\section*{When does an aged bootstrap gate driver still reach $V_{DD}$?}

\textbf{Question.} My a-Si:H gate-driver stage runs from 25~V. The gate of its pull-up TFT is precharged through a diode-connected TFT and then bootstrapped by the rising output. Aging has shifted the thresholds by 4~V in one stage and by 8~V in another. Which of them still delivers the full swing, and how does the answer scale with the capacitors, the threshold and the supply?

\textbf{Answer.} The final level is $V_{DD}$ if and only if $bV_{DD}\ge 2V_T$, where $b=C_b/(C_b+C_p)$. Here $C_b$ connects the pull-up gate to the output, and $C_p$ connects that gate to fixed potentials.

\subsection*{Model and condition}

Both TFTs are n-channel with the same $V_T>0$, and the low level is zero. Both capacitances are positive and constant. Leakage and subthreshold current are set to zero. Precharge runs to completion with the output held at 0, leaving the gate at $V_{DD}-V_T$. The pull-up drain then steps to $V_{DD}$, with no direct coupling to the gate, and the output is released.

The diode-connected TFT is now off, so the gate charge is conserved. At output voltage $V_o$,
\begin{equation}
V_G=V_{DD}-V_T+bV_o .
\end{equation}
The pull-up overdrive is therefore
\begin{equation}
u=V_G-V_o-V_T=V_{DD}-2V_T-(1-b)V_o .
\end{equation}
It falls as the output rises. The output reaches $V_{DD}$ as its final level if $u\ge0$ there, which means
\begin{equation}
m\equiv bV_{DD}-2V_T\ge 0 .
\end{equation}
One $V_T$ is lost in precharge, and the other is needed to keep the pull-up on.

\subsection*{Dimensional analysis}

The final level $V_\infty$ depends on two voltages and two capacitances, hence on two ratios, $t=V_T/V_{DD}$ and $s=C_b/C_p$. Since $1/(1-b)=1+s$, setting $u=0$ gives the stalled level, and
\begin{equation}
\frac{V_\infty}{V_{DD}}=\min\left[1,\,(1-2t)(1+s)\right]\qquad (t<1/2).
\end{equation}
For $t\ge1/2$ the pull-up never turns on and the output stays at 0. The full-swing boundary is
\begin{equation}
t_c=\frac{s}{2(1+s)},\qquad s_{\min}=\frac{2t}{1-2t}.
\end{equation}

\subsection*{Small and large regimes}

\begin{itemize}
\item \textbf{Small $C_b/C_p$:} $t_c=s/2-s^2/2+\dots$ The tolerable threshold grows in proportion to $C_b$.
\item \textbf{Large $C_b/C_p$:} $t_c=1/2-1/(2s)+\dots$ More capacitance brings the limit closer to $V_{DD}/2$, but never past it. The leading asymptotes $s/2$ and $1/2$ cross at $s=1$, where $t_c=1/4$.
\item \textbf{Small $V_T/V_{DD}$:} $s_{\min}=2t+4t^2+\dots$
\item \textbf{$V_T$ near $V_{DD}/2$:} with $\delta=1-2t$, $s_{\min}=1/\delta-1$, so the required capacitor diverges.
\end{itemize}

\subsection*{Time as a third scale}

Let the pull-up obey the square law with gain factor $K$: its current is $K(ux-x^2/2)$ for $x<u$ and $Ku^2/2$ otherwise, where $x=V_{DD}-V_o$. With load $C_L$, the output node presents $C=C_L+bC_p$. Substitution gives $u=m+(1-b)x$, so saturation ends at $x=m/b$.

Integrating $dt=-C\,dx/I$ from $x=V_{DD}$ to a residual error $x_f\le m/b$ gives
\begin{equation}
t_f=\frac{2C}{K(1-b)}\left[\frac{b}{m}-\frac{1}{V_{DD}-2V_T}\right]
+\frac{C}{Km}\ln\left(\frac{2m}{x_f}+1-2b\right).
\end{equation}
For $m\gg x_f$ the logarithm is $\ln(2m/x_f)+(1-2b)x_f/(2m)+\dots$, and the error decays exponentially at rate $Km/C$.

For $0\le m\le bx_f$ the TFT stays saturated throughout. Expanding at fixed $b$ and $V_{DD}$,
\begin{equation}
t_f=\frac{2C}{K(1-b)^2}\left[\frac1{x_f}-\frac1{V_{DD}}
-\frac{m}{1-b}\left(\frac1{x_f^2}-\frac1{V_{DD}^2}\right)+\dots\right].
\end{equation}
At $m=0$ the late error falls as $1/\text{time}$. The crossover lies at $m=bx_f$.

\subsection*{Your two stages}

I assume a fresh threshold of 2~V, $C_b=3$~pF, $C_p=1$~pF, $C_L=100$~pF and $K=5$~$\mu$A/V$^2$. These describe a model driver with $b=0.750$. Its threshold limit is 9.38~V, which allows a shift of 7.38~V.

\begin{itemize}
\item \textbf{Shift 4~V:} $V_T=6$~V and $m=6.75$~V, so the swing is full. The output comes within 0.25~V of the supply in 17.4~$\mu$s.
\item \textbf{Shift 8~V:} $V_T=10$~V and $m=-1.25$~V, so the output stalls at 20~V. Full swing needs $C_b/C_p\ge4$ at the same supply, or $V_{DD}\ge26.7$~V at the same $b$.
\end{itemize}

Exactly at the threshold limit, reaching the same 0.25~V error takes 2.55~ms. The time crossover lies at $V_T=b(V_{DD}-x_f)/2=9.28$~V. Beyond the full-swing limit, each further volt of threshold lowers the final level by $2/(1-b)=8$~V until the output reaches zero.

The full-swing boundary $t_c=s/[2(1+s)]$ is plotted against $s=C_b/C_p$ with its leading asymptotes, and the points mark your two stages at $V_{DD}=25$~V and $s=3$. The stage shifted by 4~V lies below the boundary, where the swing is full, and the one shifted by 8~V lies just above it. Around $s=1$ the boundary bends from growth in proportion to $s$ towards the ceiling at $t=1/2$, so a larger bootstrap capacitor gains less and less threshold tolerance.

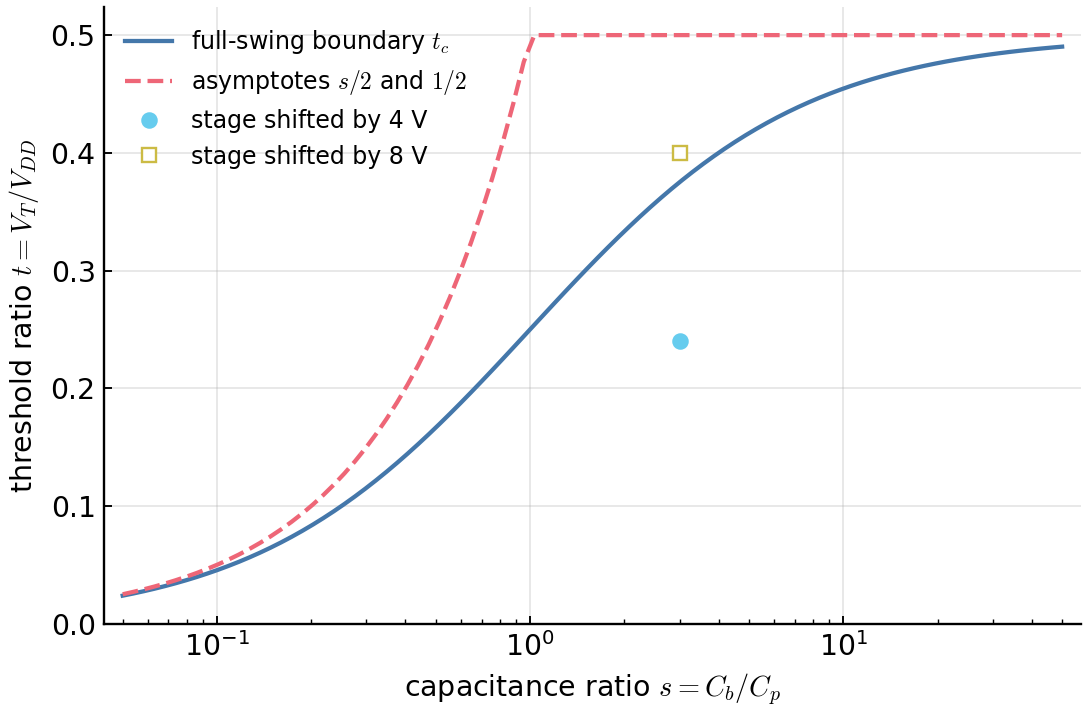

